**Thermodynamics of the atomic limit**

**Premises and conventions**

The Hubbard model has one orbital per site, a hopping amplitude t between sites and a repulsion U > 0 between two electrons on the same site. The atomic limit is t = 0. Let n̂↑ and n̂↓ be the number operators of one site, n̂ = n̂↑ + n̂↓ its occupation and m̂ = n̂↑ − n̂↓ its spin polarisation. Each of n̂↑ and n̂↓ has the eigenvalues 0 and 1.

Three conventions are used throughout:

- Energies are measured from the orbital level, so that μ is the chemical potential relative to this level.
- The magnetic field enters as an energy h, equal to half the Zeeman splitting, and h > 0 favours spin up.
- Temperature enters through β = 1/(kB T), and the state is grand canonical.

The operator in the Boltzmann factor of one site is then

K̂ = U n̂↑n̂↓ − μ n̂ − h m̂.

At t = 0 the lattice operator is the sum of such terms, one for each site. These terms commute, and the occupation states of the lattice are products of the occupation states of its sites. The trace therefore factorises: for N sites the partition function is Z^N, where Z belongs to one site. Every extensive quantity is N times its one-site value.

The same Z describes a quantum dot with a single orbital level, under two premises. The dot exchanges electrons and energy with a reservoir that fixes T and μ, and the tunnel coupling is taken to zero after equilibrium is reached, so that it does not appear in K̂. A gate that shifts the level changes μ.

**The partition function**

All terms of K̂ are diagonal in the occupation basis. The four states have these eigenvalues of K̂:

- empty: 0
- one electron, spin up: −μ − h
- one electron, spin down: −μ + h
- two electrons: U − 2μ

Summing exp(−βK) over the four states gives

Z = 1 + exp[β(μ + h)] + exp[β(μ − h)] + exp[β(2μ − U)].

The two middle terms combine into a hyperbolic cosine:

Z = 1 + 2 exp(βμ) cosh(βh) + exp[β(2μ − U)].   (1)

**Occupation, polarisation and double occupancy**

Since the terms of K̂ commute, differentiating ln Z with respect to a parameter brings down the thermal mean of the operator that multiplies it. This gives three averages:

n = ⟨n̂⟩ = (1/β) ∂ln Z/∂μ = {2 exp(βμ) cosh(βh) + 2 exp[β(2μ − U)]}/Z,

⟨m̂⟩ = (1/β) ∂ln Z/∂h = 2 exp(βμ) sinh(βh)/Z,

D = ⟨n̂↑n̂↓⟩ = −(1/β) ∂ln Z/∂U = exp[β(2μ − U)]/Z.

Subtracting 1 = Z/Z from the first average cancels the hyperbolic cosine:

n − 1 = {exp[β(2μ − U)] − 1}/Z.   (2)

Because Z > 0, the right side vanishes if and only if 2μ = U. The site is thus half filled, n = 1, precisely at μ = U/2, for every temperature T > 0 and every field h.

The Coulomb blockade follows from the same weights. Take h = 0 and let T → 0. The state with the largest exponent then dominates Z, and the exponents to compare are 0, βμ and β(2μ − U). The singly occupied states win when μ > 0 and μ > 2μ − U, which means 0 < μ < U. In this interval the charge is fixed at one electron, and μ = U/2 is its centre. For μ < 0 the site is empty, and for μ > U it holds two electrons.

**The symmetric point: two doublets**

From here on μ = U/2 and h = 0. Define

x = U/(2 kB T).

The exponent βμ equals x and the exponent β(2μ − U) equals 0, so equation (1) becomes

Z = 2 + 2 exp(x) = 2[1 + exp(x)].   (3)

The four states form two doublets. The empty and doubly occupied states have K = 0, while the two spin states have K = −U/2. The gap between the doublets is U/2, half of the repulsion.

The double occupancy is the weight 1 of the doubly occupied state divided by Z:

D = 1/{2[1 + exp(x)]}.   (4)

For the local moment, use n̂σ² = n̂σ for each spin σ:

m̂² = n̂↑ + n̂↓ − 2 n̂↑n̂↓.

Taking the mean with n = 1 gives

⟨m̂²⟩ = 1 − 2D = exp(x)/[1 + exp(x)].   (5)

It grows from 1/2 at x → 0 to 1 at x → ∞. Cooling therefore forms a full local moment.

**Charge and spin response**

The second derivatives of ln Z give variances, again because all operators commute:

∂n/∂μ = β(⟨n̂²⟩ − n²),   ∂⟨m̂⟩/∂h = β(⟨m̂²⟩ − ⟨m̂⟩²).

At the symmetric point n = 1 and ⟨m̂⟩ = 0. The charge variance is ⟨(n̂ − 1)²⟩. The operator (n̂ − 1)² equals 1 on the empty and doubly occupied states and 0 on the two spin states, which makes it equal to 1 − m̂². With equation (5),

∂n/∂μ = 2βD,   ∂⟨m̂⟩/∂h = β(1 − 2D).   (6)

The two responses add up to β. What the charge response loses on cooling, relative to β, the spin response gains. For x → ∞ the spin response approaches the Curie form β of a free spin in the present units of h.

**Entropy**

The grand potential is Ω = −kB T ln Z, and the entropy is S = −∂Ω/∂T at fixed μ and h. Carrying out the derivative gives

S = kB ln Z + ⟨K̂⟩/T.

The lower doublet has K = −U/2 and total probability ⟨m̂²⟩, while the upper doublet contributes zero. Hence

⟨K̂⟩/T = −(U/2T) exp(x)/[1 + exp(x)] = −kB x exp(x)/[1 + exp(x)].

Insert this and equation (3):

S/kB = ln 2 + ln[1 + exp(x)] − x exp(x)/[1 + exp(x)].

Now write ln[1 + exp(x)] = x + ln[1 + exp(−x)], and combine the terms linear in x:

x − x exp(x)/[1 + exp(x)] = x/[1 + exp(x)].

The result is

S/kB = ln 2 + ln[1 + exp(−x)] + x/[1 + exp(x)].   (7)

For T → 0, x → ∞ and the last two terms vanish, leaving S = kB ln 2, the entropy of the spin doublet. For T → ∞ at fixed U, x → 0 and S → kB(ln 2 + ln 2) = kB ln 4, the entropy of four equally likely states.

**Heat capacity**

The internal energy without the chemical-potential term is E = U⟨n̂↑n̂↓⟩ = UD. Along the path μ = U/2 the particle number stays at n = 1, so the relation T dS = dE − μ dn reduces to T dS = dE. The heat capacity at fixed μ and the one at fixed n therefore coincide here, and both equal dE/dT.

From E = (U/2)/[1 + exp(x)] and dx/dT = −x/T,

C = dE/dT = (U/2) · exp(x)/[1 + exp(x)]² · x/T.

Since U/(2T) = kB x, this is

C = kB x² exp(x)/[1 + exp(x)]².   (8)

C is positive at every finite T > 0. With C = T dS/dT it follows that the entropy rises monotonically from kB ln 2 to kB ln 4. The area under C/T is their difference:

∫₀^∞ (C/T) dT = kB ln 2.

**Position and height of the maximum**

Dividing numerator and denominator of equation (8) by exp(x) gives

C/kB = x²/[4 cosh²(x/2)].

Its logarithmic derivative with respect to x is

d ln C/dx = 2/x − tanh(x/2).

The first term falls and the hyperbolic tangent rises, so the difference decreases strictly. It tends to +∞ for x → 0 and to −1 for x → ∞, and thus has a single zero x*, at which C has its single maximum:

x* tanh(x*/2) = 2.   (9)

The numerical root is x* = 2.3994. By the definition of x, the maximum lies at

kB T* = U/(2x*) = 0.208 U.

The height follows without evaluating the hyperbolic cosine. From equation (9), 1/cosh²(x*/2) = 1 − tanh²(x*/2) = 1 − 4/x*². Therefore

C(T*) = kB (x*²/4)(1 − 4/x*²) = kB (x*²/4 − 1) = 0.439 kB.

The height does not depend on U; the repulsion sets the temperature scale alone.

The heat capacity C/kB is plotted against temperature on a logarithmic axis for U = 1, 2 and 4 meV, at μ = U/2 and h = 0. All three maxima touch the same horizontal line. Each doubling of U doubles T* and shifts the curve to higher temperature without changing its shape.

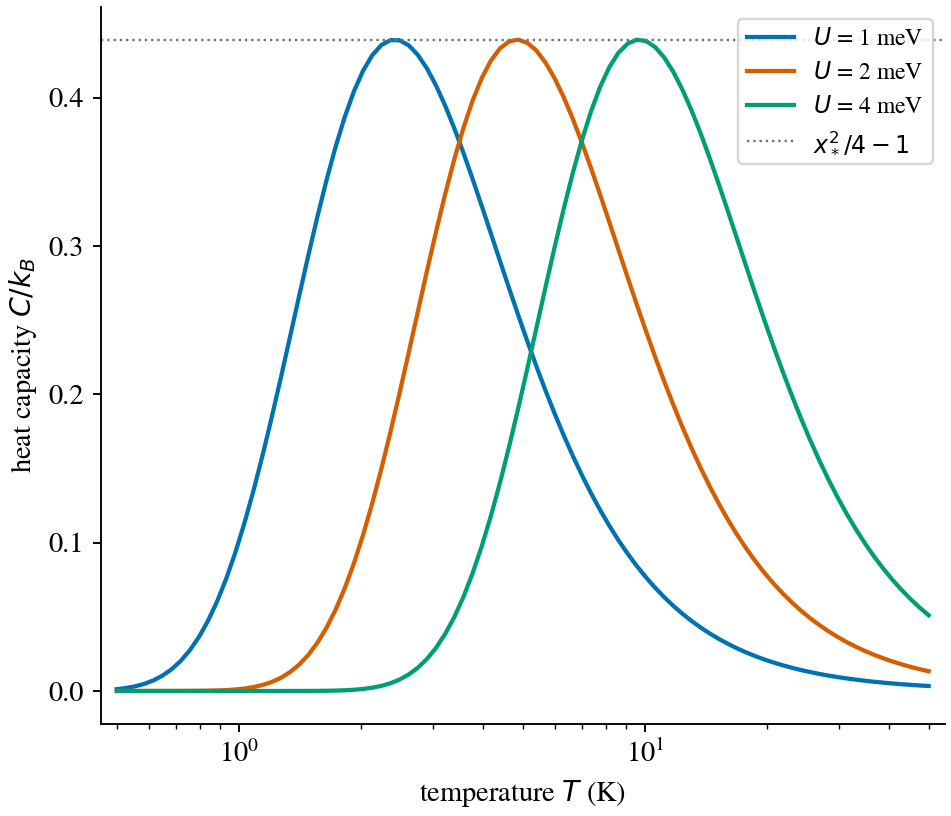

**Numerical illustration: a Coulomb-blockaded quantum dot**

Consider a model of a single-level GaAs quantum dot with an assumed charging energy U = 2 meV. The dot is held at T = 4 K and h = 0, and the gate is set to the centre of the one-electron valley, μ = U/2. The material enters the formulas through the level energy, which is the zero of μ, and through U. Since U is assumed, the numbers below are results of the model.

The thermal energy is kB T = 0.345 meV, which gives

x = U/(2 kB T) = 2.901.

Equations (4), (5), (7) and (8) then yield:

- double occupancy: D = 0.0260
- local moment: ⟨m̂²⟩ = 0.948
- internal energy: E = UD = 0.0521 meV
- entropy: S = 0.898 kB, compared with kB ln 2 = 0.693 kB for the free spin
- heat capacity: C = 0.416 kB

The probability of finding the dot either empty or doubly occupied is 2D = 0.0521. By equation (6) this is also the variance of the electron number, although the mean number is exactly one.

The heat capacity of this dot has its maximum at

T* = U/(2 kB x*) = 4.84 K.

The chosen temperature lies below T*, so C still increases when the dot is warmed from 4 K towards T*.